# Stefan flow and radial uniformity between wafers

In a hot-wall batch low-pressure CVD tube, precursor moves inward through the gaps of the wafer stack and is consumed on the way. If each precursor molecule releases $n$ molecules of one gaseous product and $n>1$, a net molar flow, the Stefan flow, leaves each gap against the incoming precursor. For weak depletion the fractional edge-to-centre rate difference is

$$U\equiv\frac{\text{edge rate}-\text{centre rate}}{\text{edge rate}}\simeq\left[1+(n-1)x_e\right]\frac{kR^2}{2Dd}.\tag{1}$$

Here $x_e$ is the precursor mole fraction at the wafer edge, $k$ the surface rate constant (a velocity), $R$ the wafer radius, $D$ the binary diffusion coefficient and $d$ the free gap between wafers.

## Model

The results rest on these premises:

- The gas is a steady, ideal, continuum mixture of precursor A and product B, with no gas-phase reaction.
- Temperature and pressure are uniform, and the total molar concentration $c$ and $D$ are constant.
- Both faces bounding a gap consume A at the rate $kcx$ per unit area, where $x$ is the local mole fraction of A and $k$ is independent of composition.
- The composition is uniform across the gap and axisymmetric, with $x=x_e$ at radius $r=R$.

Let $N_A$ and $N_B$ be the gap-averaged radial molar fluxes, positive outward. Both vanish on the axis, so stoichiometry gives $N_B=-nN_A$ at every radius. The binary diffusion law $N_A=-cD\,dx/dr+x(N_A+N_B)$ then becomes

$$N_A=-\frac{cD}{1+(n-1)x}\frac{dx}{dr}.\tag{2}$$

A balance on a ring with two reacting faces gives

$$\frac1r\frac{d}{dr}(rN_A)=-\frac{2kcx}{d}.\tag{3}$$

Below, "dilute" means $x_e\to0$ in the same mixture, at the same $k$ and $D$.

## Dimensional analysis

The concentration $c$ cancels between (2) and (3). The quantities $k$, $D$, $R$ and $d$ contain two dimensions, length and time, so they form two groups, which we take as $d/R$ and

$$\varepsilon=\frac{kR^2}{2Dd}.$$

The Thiele modulus is $\phi=2\sqrt\varepsilon$, and the Stefan parameter is $s=(n-1)x_e$. With $\rho=r/R$, $y=x/x_e$ and primes for $d/d\rho$,

$$\frac1\rho\left(\frac{\rho y'}{1+sy}\right)'=4\varepsilon y=\phi^2y,\qquad y'(0)=0,\quad y(1)=1.\tag{4}$$

The local rate is proportional to $y$, so $U=1-y(0)$. The mean rate divided by the edge rate is the effectiveness factor $\eta=2\int_0^1y\rho\,d\rho$. Both are functions of $\varepsilon$ and $s$.

The aspect ratio has dropped out of (4). By (2), carrying the wall flux over half a gap at edge composition takes a fractional difference $(1+s)kd/(2D)=(1+s)\varepsilon(d/R)^2$. The premise of uniformity across the gap thus corresponds to $d/R\to0$ at fixed $\varepsilon$ and $s$.

## Small ε: weak depletion

One integration of (4) gives

$$y'=(1+sy)\,\frac{4\varepsilon}{\rho}\int_0^\rho y(\sigma)\,\sigma\,d\sigma.\tag{5}$$

Insert $y=1+\varepsilon y_1+\varepsilon^2y_2+\dots$ with $y_1(1)=y_2(1)=0$. The first two orders are

$$y_1'=2(1+s)\rho,\qquad y_1=-(1+s)(1-\rho^2),$$

$$y_2'=-(1+s)^2(2\rho-\rho^3)-2s(1+s)\rho(1-\rho^2).$$

The first term of $y_2'$ comes from the lower consumption in the depleted interior, and the second from the change of the factor $1+sy$. Integrating from centre to edge gives

$$U=(1+s)\,\varepsilon\left[1-\frac{3+5s}{4}\,\varepsilon+O(\varepsilon^2)\right].\tag{6}$$

The leading term is (1), and the same order gives $\eta\simeq1-(1+s)\varepsilon/2$. Dividing (6) by its dilute value $U_0$ gives

$$\frac{U}{U_0}=(1+s)\left[1-\frac{5s}{4}\,\varepsilon+O(\varepsilon^2)\right].\tag{7}$$

To leading order $N_A=-kcx_er/d$, so the molar-average velocity $(N_A+N_B)/c$ is $v=skr/d$. Its Péclet number at the edge is $vR/D=2s\varepsilon$, which vanishes with $\varepsilon$ while the factor $1+s$ stays. The reason is that the net precursor flux is itself proportional to $\varepsilon$: the flow carries $cx_ev=-sN_A$ outward, so diffusion has to supply $(1+s)N_A$.

For $s\ge0$, equation (5) makes $y$ increase outward, so $y\le1$ and $y'\le2(1+s)\varepsilon\rho$. Hence $U\le(1+s)\varepsilon$ at every $\varepsilon$, and (1) is an upper bound within the model.

## Large ε: an edge layer

Define $u=\ln(1+sy)/s$, so that $u'=y'/(1+sy)$ and (4) reads

$$u''+\frac{u'}{\rho}=\phi^2y,\qquad y=\frac{e^{su}-1}{s}.\tag{8}$$

For $\phi\to\infty$ at fixed $s>-1$, use the depth $\xi=\phi(1-\rho)$. The curvature term is then of relative order $1/\phi$, and the leading equation is $d^2u/d\xi^2=y$. Multiplying by $du/d\xi$ and integrating from the empty interior gives

$$-\frac{du}{d\xi}=y\,g(sy),\qquad g(s)=\frac{\sqrt{2\left[s-\ln(1+s)\right]}}{|s|}.$$

The function $g$ behaves as $1-s/3$ for small $s$ and as $\sqrt{2/s}$ for large $s$.

To restore the curvature, multiply (8) by $u'$ and integrate over the radius:

$$\tfrac12u'(1)^2+\int_0^1\frac{u'^2}{\rho}\,d\rho=\phi^2\int_{y(0)}^1\frac{y\,dy}{1+sy}.$$

As $y(0)\to0$ the right side becomes $\phi^2g(s)^2/2$. With the layer solution, the integral on the left is $\phi h(s)$, where

$$h(s)=\int_0^1\frac{y\,g(sy)}{1+sy}\,dy.$$

Thus $u'(1)\simeq\phi g-h/g$. Equation (8) also gives $\eta=2u'(1)/\phi^2$, so

$$\eta\simeq\frac{2g(s)}{\phi}-\frac{2h(s)}{g(s)\,\phi^2}.\tag{9}$$

In the dilute case $g=1$ and $h=1/2$, and $\eta\simeq2/\phi-1/\phi^2$.

Integrating the layer equation once more shows that its tail is $y\simeq Ae^{-\xi}$, with

$$\ln A(s)=\int_0^1\left[\frac{1}{(1+sy)\,g(sy)}-1\right]\frac{dy}{y}.$$

In the interior $|sy|\ll1$, so (4) is linear and its regular solution is proportional to the modified Bessel function $I_0(\phi\rho)$. Matching to the tail gives

$$1-U\simeq\frac{A(s)}{I_0(\phi)}.\tag{10}$$

The centre rate is exponentially small in $\phi$, and $U/U_0\to1$. In this regime the Stefan flow acts through the prefactors $g$ and $A$.

## Small s: nearly dilute gas

Write $u=u_0+su_1+\dots$ in (8), with $y=u+su^2/2+\dots$ and $u(1)=1-s/2+\dots$. The dilute solution is

$$u_0=\frac{I_0(\phi\rho)}{I_0(\phi)},\qquad U_0=1-\frac1{I_0(\phi)}.$$

The next order obeys $u_1''+u_1'/\rho-\phi^2u_1=\phi^2u_0^2/2$ with $u_1(1)=-1/2$. The Green function for the centre value is $G=K_0(\phi\rho)-K_0(\phi)u_0(\rho)$, where $K_0$ is the modified Bessel function of the second kind. It gives $U\simeq U_0+sU_1$ with

$$U_1=\frac{I_0(\phi)-1}{2I_0(\phi)^2}+\frac{\phi^2}{2}\int_0^1G\,u_0^2\,\rho\,d\rho.\tag{11}$$

Both terms are positive, so a small outward Stefan flow increases $U$ at every $\phi$. For small $\phi$ each term tends to $\varepsilon/2$, in agreement with (6). For large $\phi$, equation (10) with $\ln A\simeq-2s/3$ gives $U_1\simeq2/[3I_0(\phi)]$. The sensitivity $U_1/U_0$ therefore goes from 1 to 0 between the two limits, and at $\varepsilon=1/2$ it is 0.579.

## Large s: flow-dominated transport

Since $s\le n-1$, this limit requires many product molecules per precursor molecule. Hold $\lambda=s\varepsilon$ fixed and set $w=y+1/s$. Equation (4) becomes

$$\frac1\rho\left(\rho\,(\ln w)'\right)'=4\lambda\left(w-\frac1s\right).$$

For $s\to\infty$ this is Liouville's equation, with the solution

$$Y=\frac{(1-b)^2}{(1-b\rho^2)^2},\qquad \lambda=\frac{2b}{(1-b)^2},\qquad 1-b=\frac{2}{1+\sqrt{1+2\lambda}}.$$

For the correction put $w=Y(1+\psi/s)$ and $\tau=b\rho^2$, which gives

$$\frac{d}{d\tau}\left(\tau\frac{d\psi}{d\tau}\right)-\frac{2\psi}{(1-\tau)^2}=-\frac{2}{(1-b)^2},\qquad \psi=1\ \text{at}\ \tau=b.$$

The regular homogeneous solution is $(1+\tau)/(1-\tau)$, and reduction of order yields

$$1-U\simeq(1-b)^2+\frac1s\left[\frac{(1-b)^3}{1+b}+2J(b)-1\right],\tag{12}$$

$$J(b)=\int_0^b\frac{\left[-\tau-2\ln(1-\tau)\right](1-\tau)^2}{\tau(1+\tau)^2}\,d\tau.$$

For large $\lambda$ the leading term is $2/(s\varepsilon)$, so the centre rate falls as a power of $\varepsilon$. Relative to this leading term, expanding $(1-b)^2$ in (12) gives a correction $-\sqrt{2/(s\varepsilon)}$, and the $1/s$ term gives a correction $-[1/2-J(1)]\,\varepsilon$, where the bracket equals 0.210. The power law therefore holds for $1/s\ll\varepsilon\ll1$.

## The lower end of s

For $n<1$ the Stefan flow points inward. The smallest value, $s=-1$, belongs to pure precursor with $n=0$, where B stands for a stagnant inert gas. Put $y=1-(1+s)\zeta$ in (5) and let $1+s\to0$ at fixed $\varepsilon$. Then $-\zeta'=2\varepsilon\rho(1+\zeta)$ with $\zeta(1)=0$, so

$$U\simeq(1+s)\left(e^{\varepsilon}-1\right).$$

The rate difference vanishes in proportion to the inert fraction at the edge.

## Crossovers

We define a crossover as the point where the two leading forms are equal, and take $s\ge0$.

| Quantity | Parameter | Small side | Large side | Crossover |
|---|---|---|---|---|
| $U$ | $\varepsilon$ | $(1+s)\varepsilon$ | $1$ | $\varepsilon=1/(1+s)$ |
| $\eta$ | $\varepsilon$ | $1$ | $g/\sqrt\varepsilon$ | $\varepsilon=g(s)^2$ |
| $U$ at weak depletion | $s$ | $\varepsilon$ | $s\varepsilon$ | $s=1$ |

Both crossovers in $\varepsilon$ lie at 1 in dilute gas and fall as $1/s$ for large $s$. Weak depletion therefore means $(1+s)\varepsilon\ll1$.

## Silane on 200 mm wafers

The reaction $\mathrm{SiH_4\to Si+2H_2}$ has $n=2$, so pure silane at the edge gives $s=1$, the crossover in $s$. Equations (6) and (7) become

$$U\simeq2\varepsilon-4\varepsilon^2,\qquad \frac{U}{U_0}\simeq2\left(1-\frac54\varepsilon\right).$$

Pure silane thus doubles the dilute result in the limit of weak depletion. For strong depletion, (9) and (10) take the constants $g(1)=$ 0.783, $h(1)=$ 0.260 and $A(1)=$ 0.618.

For intermediate $\varepsilon$, insert $y=\sum_ja_j(\varepsilon\rho^2)^j$ in (5), which gives

$$(j+1)\,a_{j+1}=\frac{a_j}{j+1}+s\sum_{i=0}^{j}\frac{a_i\,a_{j-i}}{j-i+1}.$$

The condition $y(1)=1$ fixes $a_0=1-U$. The "series" values below keep terms through $j=8$.

Solving $y(1)=1$ with this series connects the weak-depletion ratio (7) to the limit $U/U_0\to1$ of strong depletion. The figure shows $U/U_0$ against $\varepsilon$ for silane, where $s=x_e$, at edge mole fractions of 1, 1/2 and 1/4. Each curve starts at $1+s$ and falls toward 1, and in pure silane more than half of the excess over the dilute result is gone at the crossover $\varepsilon=1/2$.

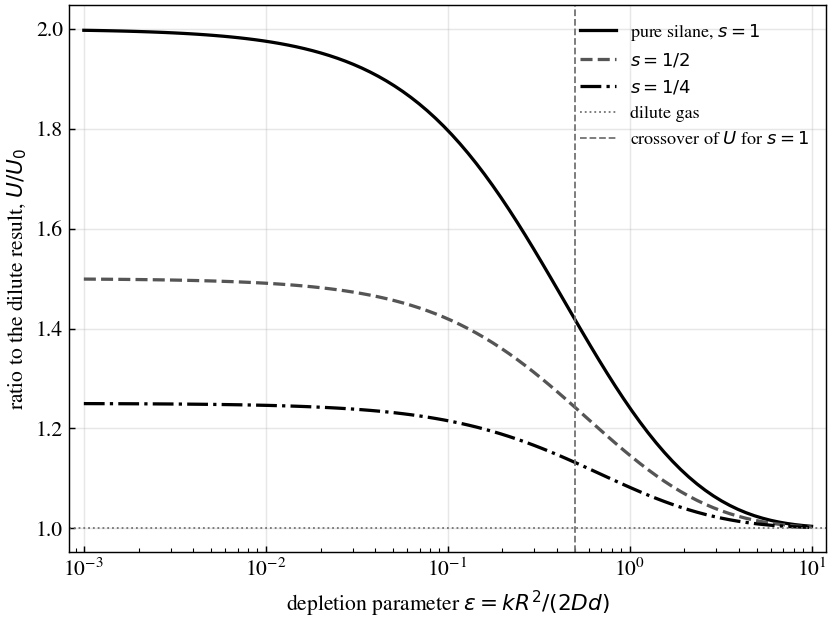

We assume a model reactor with a gap of 5 mm, a diffusion coefficient of 0.4 m²/s and the four rate constants in the table. The resulting numbers belong to this model.

| Assumed $k$ (mm/s) | $\varepsilon$ | Dilute $U_0$ (%) | $2\varepsilon$ (%) | $2\varepsilon-4\varepsilon^2$ (%) | Series $U$ (%) | $U/U_0$ |
|---|---|---|---|---|---|---|
| 4 | 0.0100 | 0.993 | 2 | 1.96 | 1.96 | 1.98 |
| 20 | 0.0500 | 4.82 | 10 | 9 | 9.10 | 1.89 |
| 80 | 0.200 | 17.4 | 40 | 24 | 28.8 | 1.66 |
| 160 | 0.400 | 30.6 | 80 | 16 | 45.3 | 1.48 |

The ratio $U/U_0$ falls from row to row as depletion grows. The crossover of $U$ at $\varepsilon=1/2$ corresponds to a rate constant of 200 mm/s, and that of $\eta$ to 245 mm/s. In the first row the leading-order Stefan velocity at the edge is 8 cm/s, its Péclet number is 0.0200, and the cross-gap scale $(1+s)\varepsilon(d/R)^2$ is 5.00 × 10⁻⁵.

**Choosing the gap.** For gaps that satisfy the thin-gap premise $d\ll R$, the upper bound shows that the model meets a tolerance $U_*$ if

$$d\ge\frac{(1+s)\,kR^2}{2DU_*}.$$

For the first row and a tolerance of 1 %, this gives 10 mm in pure silane and 5 mm in dilute gas.

**Position along the boat.** Suppose the feed is pure precursor, the annulus around the stack carries both species in plug flow, and a fraction $X$ of the precursor has been consumed upstream. Then

$$x_e=\frac{1-X}{1+(n-1)X},\qquad 1+s=\frac{n}{1+(n-1)X}.$$

For silane the weak-depletion factor is $2/(1+X)$, so the doubling applies at the inlet end. At a conversion of 0.3 the edge mole fraction is 0.538 and the factor is 1.54. With the first row's rate constant, the series then gives a rate difference of 1.52 %, against 1.96 % at the inlet.